Miscibility window of an additive in a resist copolymer

Result

An additive C is blended with a random copolymer of A and B units. Let x be the volume fraction of A within the copolymer. The blend behaves like a two-component mixture with the interaction parameter

χ_eff(x) = x χ_AC + (1−x) χ_BC − x(1−x) χ_AB.

It forms one phase at every loading if and only if χ_eff ≤ χ_c, where χ_c depends on the two molecular sizes. When neither homopolymer meets this condition, a window of miscible compositions opens once the A–B repulsion χ_AB reaches a threshold, derived in step 4.

Premises and conventions

1. The film is an incompressible lattice of equal cells at a fixed temperature T. An additive molecule fills n cells and a copolymer chain fills N cells. The loading φ is the volume fraction of additive.
2. All chains have the same N and the same x. The copolymer therefore counts as one component, and coexisting phases can differ in φ but not in x.
3. Each cell has z neighbours. Their species are drawn at random with probabilities equal to the volume fractions, regardless of chain bonds and unit sequence. A contact i–j has energy ε_ij.
4. The entropy of mixing is that of Flory and Huggins for flexible molecules on this lattice.
5. The additive is amorphous both in the blend and in its pure reference state. Phases are macroscopic, and interfacial energy is left out.

The interaction parameters are defined per cell:

χ_ij = z [ε_ij − (ε_ii + ε_jj)/2] / (k_B T).

A positive χ_ij means that unlike contacts cost energy relative to the average of the like contacts. This is what "repulsion" means below.

Step 1. From three species to one parameter

Let φ_A, φ_B and φ_C be the volume fractions of the three species. By premise 3 the contact energy per cell is (z/2) Σ_i Σ_j φ_i φ_j ε_ij, where the factor 1/2 prevents double counting. Since the fractions add up to 1,

φ_i² = φ_i − Σ_(j≠i) φ_i φ_j.

Inserting this in the like-contact terms and collecting each pair gives

energy per cell = (z/2) Σ_i φ_i ε_ii + k_B T (χ_AC φ_A φ_C + χ_BC φ_B φ_C + χ_AB φ_A φ_B).   (1)

In the blend, φ_C = φ, φ_A = x(1−φ) and φ_B = (1−x)(1−φ). The reference state consists of pure additive, with weight φ, and pure copolymer, with weight 1−φ. The first sum in (1) is linear in the fractions, so it is the same before and after mixing and cancels.

The A–B term does not cancel. The pure copolymer already contains A–B contacts, which contribute k_B T χ_AB x(1−x) per cell of copolymer. The change on mixing, divided by k_B T, is therefore

Δu = φ(1−φ)[x χ_AC + (1−x) χ_BC] + χ_AB x(1−x)[(1−φ)² − (1−φ)].

The last bracket equals −φ(1−φ). Hence

Δu = φ(1−φ) χ_eff(x),
χ_eff(x) = x χ_AC + (1−x) χ_BC − x(1−x) χ_AB.   (2)

The minus sign has a direct meaning: the additive dilutes A–B contacts, and if these are repulsive, dilution lowers the energy.

Step 2. Free energy and its curvature

With the entropy of premise 4, the free energy of mixing per cell, divided by k_B T, is

f(φ) = (φ/n) ln φ + ((1−φ)/N) ln(1−φ) + χ_eff φ(1−φ).   (3)

The different unit sequences of the chains add no term, because their contribution is the same in the pure copolymer and in the blend. Differentiating twice gives

f''(φ) = 1/(nφ) + 1/(N(1−φ)) − 2χ_eff.   (4)

Step 3. Condition for mixing at all loadings

Suppose a blend of loading φ splits into phases of loadings φ₁ and φ₂ with volume shares w and 1−w. Conservation of additive requires φ = wφ₁ + (1−w)φ₂, and the free energy becomes w f(φ₁) + (1−w) f(φ₂). If f is strictly convex on 0 < φ < 1, this exceeds f(φ) for every split, so the single phase is stable at every loading. If f'' is negative at some loading, a split into two slightly different loadings around it lowers the free energy, so the blend is not stable there.

The smallest value of the entropic part of (4) follows from completing a square:

1/(nφ) + 1/(N(1−φ)) = (1/√n + 1/√N)² + [(1−φ)/√n − φ/√N]² / (φ(1−φ)).   (5)

The last term is never negative. It vanishes at one loading,

φ_c = √N / (√n + √N).

Define

χ_c = (1/2)(1/√n + 1/√N)².   (6)

For χ_eff < χ_c, f'' is positive everywhere. For χ_eff = χ_c, f'' vanishes at the single point φ_c and is positive elsewhere, so f is still strictly convex. For χ_eff > χ_c, f'' is negative at φ_c. The blend therefore mixes at all loadings if and only if

χ_eff(x) ≤ χ_c.   (7)

Step 4. When the copolymer mixes but neither homopolymer does

Let both homopolymers violate (7), and write

a = χ_AC − χ_c > 0,   b = χ_BC − χ_c > 0.

N is taken to be the same at every x, so χ_c is a constant. Condition (7) then reads

g(x) = x a + (1−x) b − x(1−x) χ_AB ≤ 0.   (8)

For χ_AB ≤ 0 every term of g is non-negative and the first two have a positive sum, so no composition qualifies. For positive χ_AB, divide (8) by x(1−x), which is positive for 0 < x < 1:

a/(1−x) + b/x ≤ χ_AB.

Completing a square as before,

a/(1−x) + b/x = (√a + √b)² + [x√a − (1−x)√b]² / (x(1−x)).   (9)

The left side thus has the minimum (√a + √b)², reached at x_t = √b/(√a + √b). A miscible composition exists if and only if

χ_AB ≥ (√a + √b)².   (10)

Repulsion between A and B is therefore necessary, but it must also be strong enough. At equality the window is the single composition x_t. Above the threshold, g(x_t) is negative while g(0) = b and g(1) = a are positive, so the quadratic g has one root on each side of x_t. The window is x₋ ≤ x ≤ x₊ with

x± = [χ_AB + b − a ± √((χ_AB + b − a)² − 4 χ_AB b)] / (2χ_AB).   (11)

Its midpoint, x_m = (χ_AB + b − a)/(2χ_AB), is the composition of lowest χ_eff, because g is a parabola that opens upward and differs from χ_eff by a constant.

Step 5. From volume fraction to protection level

Let an A unit fill s cells and a B unit one cell. The numbers of A and B units are then in the ratio x/s to 1−x, so the fraction y of units that are A is

y = x / [x + s(1−x)],   and conversely   x = s y / (s y + 1 − y).   (12)

Since x rises steadily with y, a window in x corresponds to a window in y.

Numerical illustration: dissolution inhibitor in partly protected poly(hydroxystyrene)

Here A is the protected unit, B the free hydroxystyrene unit and C the inhibitor. All parameters in this list are assumed, so the results belong to the model and not to a particular resist:

n = 4, N = 100, s = 2
χ_AC = 0.25, χ_BC = 0.35, χ_AB = 0.6

Critical value: equation (6) gives χ_c = 0.180, and the most demanding loading is φ_c = 0.833. Both χ_AC and χ_BC exceed χ_c, so neither the fully protected nor the fully unprotected polymer mixes with the inhibitor at all loadings.

Threshold: a = 0.0700 and b = 0.170, so (10) requires χ_AB ≥ 0.458. The assumed χ_AB meets this requirement, and a window exists.

Window: equation (11) gives x₋ = 0.345 and x₊ = 0.822. By (12), these limits correspond to protection of 20.8 % and 69.8 % of the units. The lowest interaction parameter, χ_eff = 0.146, occurs at x_m = 0.583.

Step 4 is illustrated by plotting χ_eff against x for χ_AB = 0, for the threshold value 0.458 and for the assumed value 0.6, with χ_AC = 0.25, χ_BC = 0.35, n = 4 and N = 100 held fixed. Without A–B repulsion χ_eff stays above χ_c at every composition, and at the threshold it touches χ_c at a single one. At the assumed χ_AB it lies below χ_c between x₋ and x₊, which is the miscibility window.

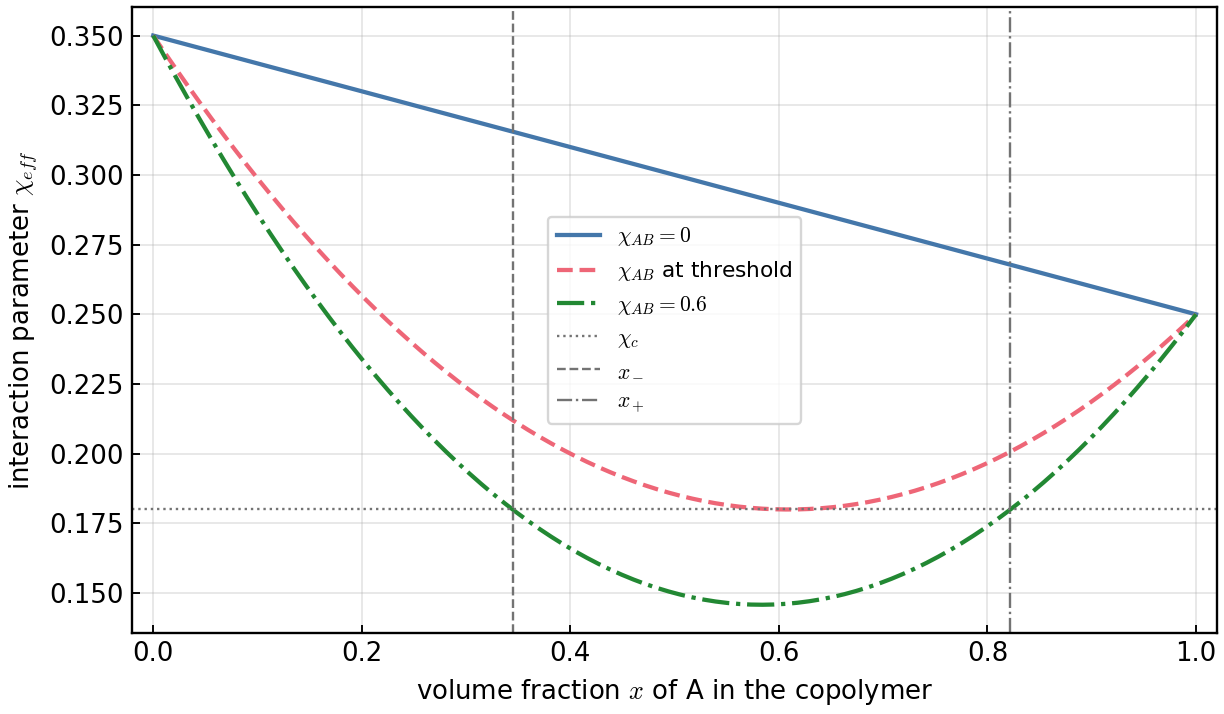

Film: take a copolymer with a fraction y = 0.4 of its units protected. Equation (12) gives x = 0.571, and equation (2) gives

χ_eff = 0.571 × 0.25 + 0.429 × 0.35 − 0.571 × 0.429 × 0.6 = 0.146.

This lies below χ_c, so in the model this partly protected polymer and the inhibitor form one phase at every loading, although each of the two homopolymers separates from the inhibitor over some range of loadings.